Student: Alice holds the d-dimensional half A of a state ρ_AB. She applies a unitary Uᵢ with probability qᵢ and sends A to Bob, who holds B, through a noiseless channel. Why can't ever cleverer unitaries keep raising the rate?

Lecturer: Take S(ρ) = −Tr ρ log₂ρ, in bits. With pairs encoded separately and measured jointly in long blocks, the Holevo–Schumacher–Westmoreland theorem makes the capacity C per pair the maximum of χ = S(ρ_av) − Σ qᵢS(ρᵢ), where ρ_av averages the encoded states ρᵢ. Unitaries on A preserve S(ρ_AB) and ρ_B, so subadditivity gives χ ≤ log₂d + S(ρ_B) − S(ρ_AB).

Student: That is a bound. Who says it is reached?

Lecturer: Use the d² Weyl operators XʲZᵏ with equal weights, where X|m⟩ = |m+1 mod d⟩, Z|m⟩ = exp(2πim/d)|m⟩, and j, k, m run from 0 to d−1. Averaging over k erases the blocks off-diagonal in A; averaging over j turns each diagonal block into ρ_B/d. So ρ_av = (I/d)⊗ρ_B saturates the bound:

C = log₂d + S(ρ_B) − S(ρ_AB).

A pure state gives log₂d + E, with entanglement entropy E = S(ρ_B); a maximally entangled one gives 2 log₂d. Call Δ = C − log₂d the advantage.

Student: Surely dephasing kills that advantage in finite time.

Lecturer: Model an NV electron as qubit A and a ¹³C spin as qubit B, prepared in √p|00⟩ + √(1−p)|11⟩ with 0 < p < 1. Pure dephasing before encoding multiplies the off-diagonal elements by λ, between 0 and 1. The eigenvalues in this two-state subspace become (1 ± r)/2, where

r² = u² + (1−u²)λ², u = |1−2p|.

Define h(y) = −y log₂y − (1−y) log₂(1−y) and g(y) = 1 − h((1+y)/2). Then

Δ = h(p) − h((1−r)/2) = g(r) − g(u).

Since g′(y) = artanh(y)/ln 2 is positive for 0 < y < 1, and r > u whenever λ > 0, any surviving coherence leaves an advantage.

Student: But time appears nowhere.

Lecturer: Let the angular frequency separating |00⟩ and |11⟩ carry zero-mean stationary Gaussian noise with correlation σ² exp(−|s|/τ) at lag s. The three times t, τ and 1/σ form two dimensionless groups, x = t/τ and K = στ. Gaussian averaging over a storage time t gives λ = exp(−Γ), where Γ is half the phase variance:

Γ = σ² ∫₀ᵗ (t−s) exp(−s/τ) ds = K²(x − 1 + e⁻ˣ).

This is finite at finite t, so the advantage survives. The limits are

Γ ≈ ½σ²t²(1 − x/3) for x ≪ 1,
Γ ≈ σ²τt(1 − 1/x) for x ≫ 1,

and their leading terms cross at x = 2.

Student: Then the capacity should start falling linearly in Γ.

Lecturer: It falls faster. For Γ ≪ 1 the smaller eigenvalue is ε ≈ 2p(1−p)Γ, and h(ε) ≈ ε log₂(e/ε), so

C ≈ 1 + h(p) − ε log₂(e/ε).

The slope diverges logarithmically as Γ → 0. For Γ ≫ 1, expand g(r) in λ²:

Δ ≈ λ²(1−u²) artanh(u)/(2u ln 2).

At p = 1/2 we have r = λ, and integrating the artanh series gives Δ ≈ (λ² + λ⁴/6)/(2 ln 2). The advantage decays as the square of the coherence.

Student: Doesn't that make a perfectly balanced preparation critical?

Lecturer: Imbalance enters at second order. Writing r² = λ² + (1−λ²)u² and expanding for u ≪ 1,

Δ ≈ g(λ) − u²[1 − (1−λ²) artanh(λ)/λ]/(2 ln 2).

For p ≪ 1 the smaller eigenvalue is approximately p(1−λ²), so

Δ ≈ p[λ² log₂(e/p) + (1−λ²) log₂(1−λ²)].

To mark the crossover, take λ = 1: there Δ = h(p) falls to 1/2 at p* = 0.110.

Student: And where does weak dephasing become strong?

Lecturer: Take p = 1/2 and again ask for Δ = 1/2. Then (1−λ)/2 = p*, so Γ* = −ln(1−2p*) = 0.249. Inverting the two limits of Γ gives the halving time t*:

slow noise, K ≫ 1: t* ≈ t₀[1 + t₀/(6τ)], with t₀ = √(2Γ*)/σ;
fast noise, K ≪ 1: t* ≈ Γ*/(σ²τ) + τ.

The leading terms cross at K = √(Γ*/2) = 0.353. Well below that, shortening τ lengthens the advantage's life.

How much time does faster noise buy? The plot shows t* from Γ = Γ* against K, at p = 1/2 and an assumed fixed σ = 10⁶ s⁻¹, together with the two leading terms. Well above K = 0.353 the halving time levels off at t₀ = 705 ns, whatever τ is; well below, it grows as 1/τ, so each halving of τ nearly doubles it.

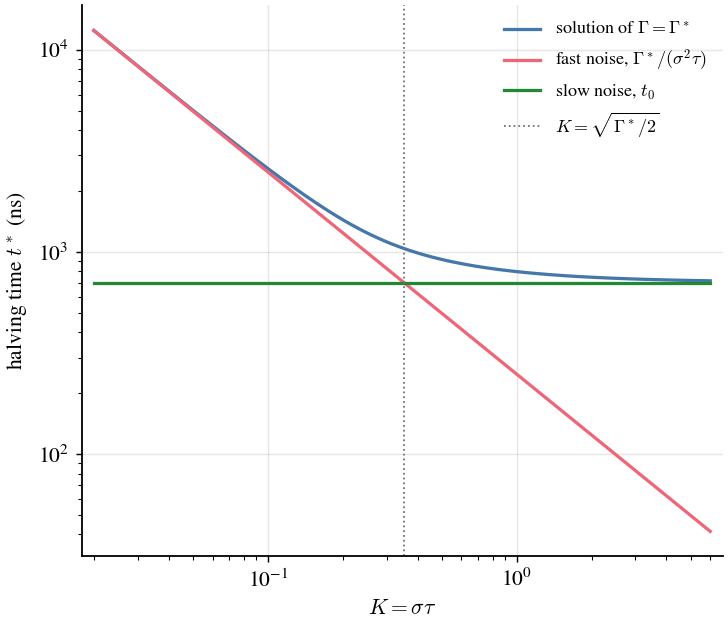

Student: Do those expansions survive actual numbers?

Lecturer: Assume σ = 10⁶ s⁻¹ and τ = 5000 ns for our model pair, so K = 5.0, and keep p = 1/2. At 100 ns, C = 1.9750 bits, against 1.9749 from the weak-dephasing formula. At 2000 ns, C = 1.02154 bits, against 1.02154 from the two-term strong-dephasing formula. Solving Γ = Γ* gives t* = 722.0 ns; the slow-noise estimate is 721.6 ns.

Now assume τ = 50 ns with the same σ, so K = 0.050. The halving time grows to 5021 ns; the fast-noise estimate is 5021 ns.

Student: You left d fixed. Is the λ² law a qubit accident?

Lecturer: Damp every off-diagonal element of the maximally entangled state Σ|mm⟩/√d by the same λ. The eigenvalues are λ + (1−λ)/d once and (1−λ)/d repeated d−1 times, so

Δ = [(1 + (d−1)λ) log₂(1 + (d−1)λ) + (d−1)(1−λ) log₂(1−λ)]/d.

For λd ≪ 1 the linear terms cancel, leaving Δ ≈ (d−1)λ²/(2 ln 2). For λd ≫ 1, Δ ≈ λ log₂d − h(λ). The quadratic law thus holds in every dimension below the crossover λ ≈ 1/d, while at fixed λ the retained fraction Δ/log₂d tends to λ as d grows.